\paragraph{Premises.} Let $H=H_0+\lambda V$ be Hermitian in a finite orthonormal basis, without self-consistency, in Hartree atomic units. The levels $\varepsilon_p$ of $H_0$ lie inside $(-W,W)$, and a gap separates occupied ($i$) from virtual ($a$) ones. $P=P_0+\lambda P_1+\dots$ projects on the occupied states of one spin.

\paragraph{What is differentiated.} Purification starts from $(W-H)/(2W)$ and applies $X\to X^2$ or $X\to2X-X^2$. Hold $W$ and the branch sequence fixed, and write iterate $n$ as $X_n+\lambda Y_n+\dots$ Then $Y_0=-V/(2W)$ and
\begin{equation}
Y_{n+1}=\begin{cases}X_nY_n+Y_nX_n, & X_{n+1}=X_n^2,\\ 2Y_n-(X_nY_n+Y_nX_n), & X_{n+1}=2X_n-X_n^2.\end{cases}
\end{equation}

\paragraph{Why it converges.} In the eigenbasis of $H_0$, $X_n$ is diagonal, with entries $x_p\in[0,1]$. A step multiplies both $(Y_n)_{pq}$ and $x_p-x_q$ by the same factor, $x_p+x_q$ or $2-x_p-x_q$. Induction gives
\begin{equation}\label{eq:invariant}
(\varepsilon_p-\varepsilon_q)(Y_n)_{pq}=(x_p-x_q)V_{pq}.
\end{equation}
Suppose the branches, in runs of bounded length, drive $x_i\to1$ and $x_a\to0$. Within the occupied--occupied and virtual--virtual blocks, one branch's factor tends to zero while the other's is at most 2. These blocks therefore decay, even for degenerate levels, and
\begin{equation}
Y_n\to\sum_{i,a}\frac{|i\rangle V_{ia}\langle a|+\mathrm{h.c.}}{\varepsilon_i-\varepsilon_a}=P_1.
\end{equation}
The limit is $P_1$ because, at first order, $[H,P]=0$ demands $[H_0,P_1]=[P_0,V]$ and $P^2=P$ demands vanishing diagonal blocks; together these fix $P_1$.

\paragraph{Where the half comes from.} For $E=\mathrm{Tr}(HP)=E_0+\lambda E_1+\lambda^2E_2+\dots$, the Hellmann--Feynman theorem gives $dE/d\lambda=\mathrm{Tr}(VP)$, hence $E_2=\tfrac12\mathrm{Tr}(VP_1)$.

\paragraph{The model.} Represent minimal-basis H$_2$ by two orthonormal orbitals with hopping $t>0$ and a diagonal position operator with entries $\pm d/2$. With Pauli matrices and axial field $\lambda$, $H_0=-t\sigma_x$ and $V=(d/2)\sigma_z$. Two electrons give the polarisability $\alpha=-4E_2=d^2/(2t)$, which leaves $t$ and $d$ unseparated. By \eqref{eq:invariant}, the estimate after $n$ steps is
\begin{equation}
\alpha_n=-2\,\mathrm{Tr}(VY_n)=\alpha\,(x_i-x_a).
\end{equation}
Let the branches alternate, squaring first. Two steps map $x$ to $2x^2-x^4=x+x(1-x)(x^2+x-1)$, so entries above $(\sqrt5-1)/2$ tend to 1 and those below to 0. Initially $x_{i,a}=(1\pm s)/2$ with $s=t/W$, so convergence to $P_0$ requires $s>\sqrt5-2$.

\paragraph{The data.} A calculation with $W=0.5$ reports $\alpha_2=2.59$ and, at convergence, $\alpha=3.27$. These values are made for the exercise and rounded. Find $t$ and $d$.

\paragraph{The inversion.} Applying the two-step map to both entries gives
\begin{equation}
r=\frac{\alpha_2}{\alpha}=\frac{s(3-s^2)}{2},
\end{equation}
which increases on $0<s<1$, so the solution is unique. Substituting $s=2\sin\theta$ yields $r=\sin3\theta$, whence
\begin{equation}
t=2W\sin\left(\tfrac13\arcsin r\right),\qquad d=\sqrt{2t\alpha}.
\end{equation}
Here $r=0.792$ and $s=0.600$, which satisfies the convergence condition.

The inversion can be read from a plot of $\alpha_n/\alpha=x_i-x_a$ against $s$ for alternating branches: the $n=2$ curve meets the reported ratio $r=0.792$ only once, at $s=0.600$. The curves for $n=4$ and $n=8$ show the later estimates approaching $\alpha$ at this $s$, well above the threshold $\sqrt5-2$. The $n=2$ curve flattens as $s\to1$, where a small change in $r$ moves the solution a long way.

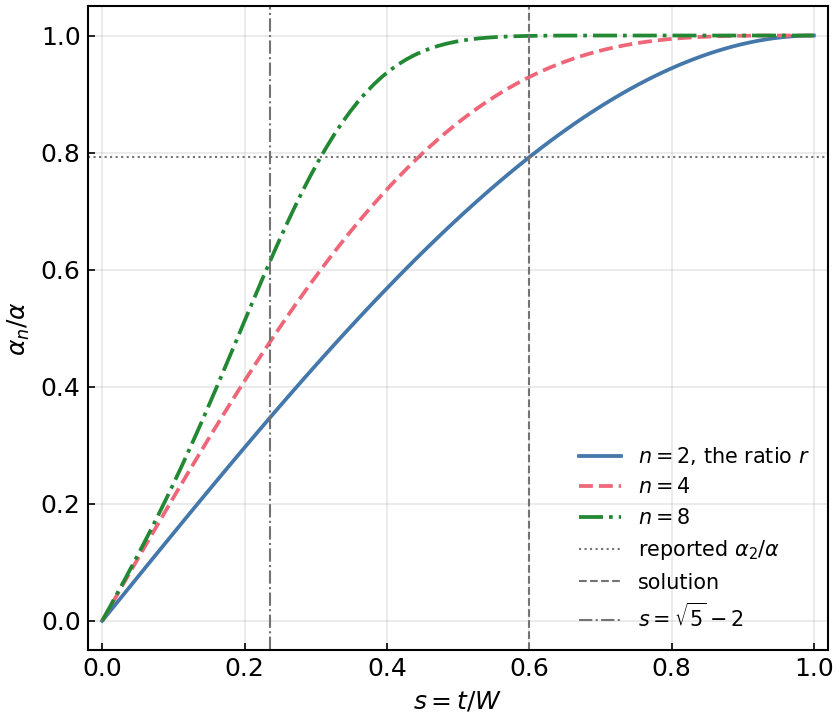

\paragraph{How errors carry through.} Define $K=d\ln s/d\ln r=(3-s^2)/[3(1-s^2)]$, here 1.38. To first order in the data errors,
\begin{equation}
\frac{\delta t}{t}=K\left(\frac{\delta\alpha_2}{\alpha_2}-\frac{\delta\alpha}{\alpha}\right),\qquad
\frac{\delta d}{d}=\frac K2\frac{\delta\alpha_2}{\alpha_2}+\frac{1-K}{2}\frac{\delta\alpha}{\alpha}.
\end{equation}
Treat the rounding errors as independent and uniform over a width $\Delta=0.01$, with standard deviation $\sigma=\Delta/\sqrt{12}$. With $u=\sigma/\alpha_2$ and $v=\sigma/\alpha$,
\begin{equation}
\frac{\sigma_t}{t}=K\sqrt{u^2+v^2},\qquad
\frac{\sigma_d}{d}=\tfrac12\sqrt{K^2u^2+(K-1)^2v^2}.
\end{equation}
The model's parameters are therefore $t=0.3000\pm0.0006$ hartree and $d=1.4008\pm0.0011$ bohr. Their relative errors have covariance $[K^2u^2+K(K-1)v^2]/2$, giving a correlation coefficient of 0.90. Since $K$ diverges as $s\to1$, a spectral bound $W$ close to $t$ amplifies the errors in the data.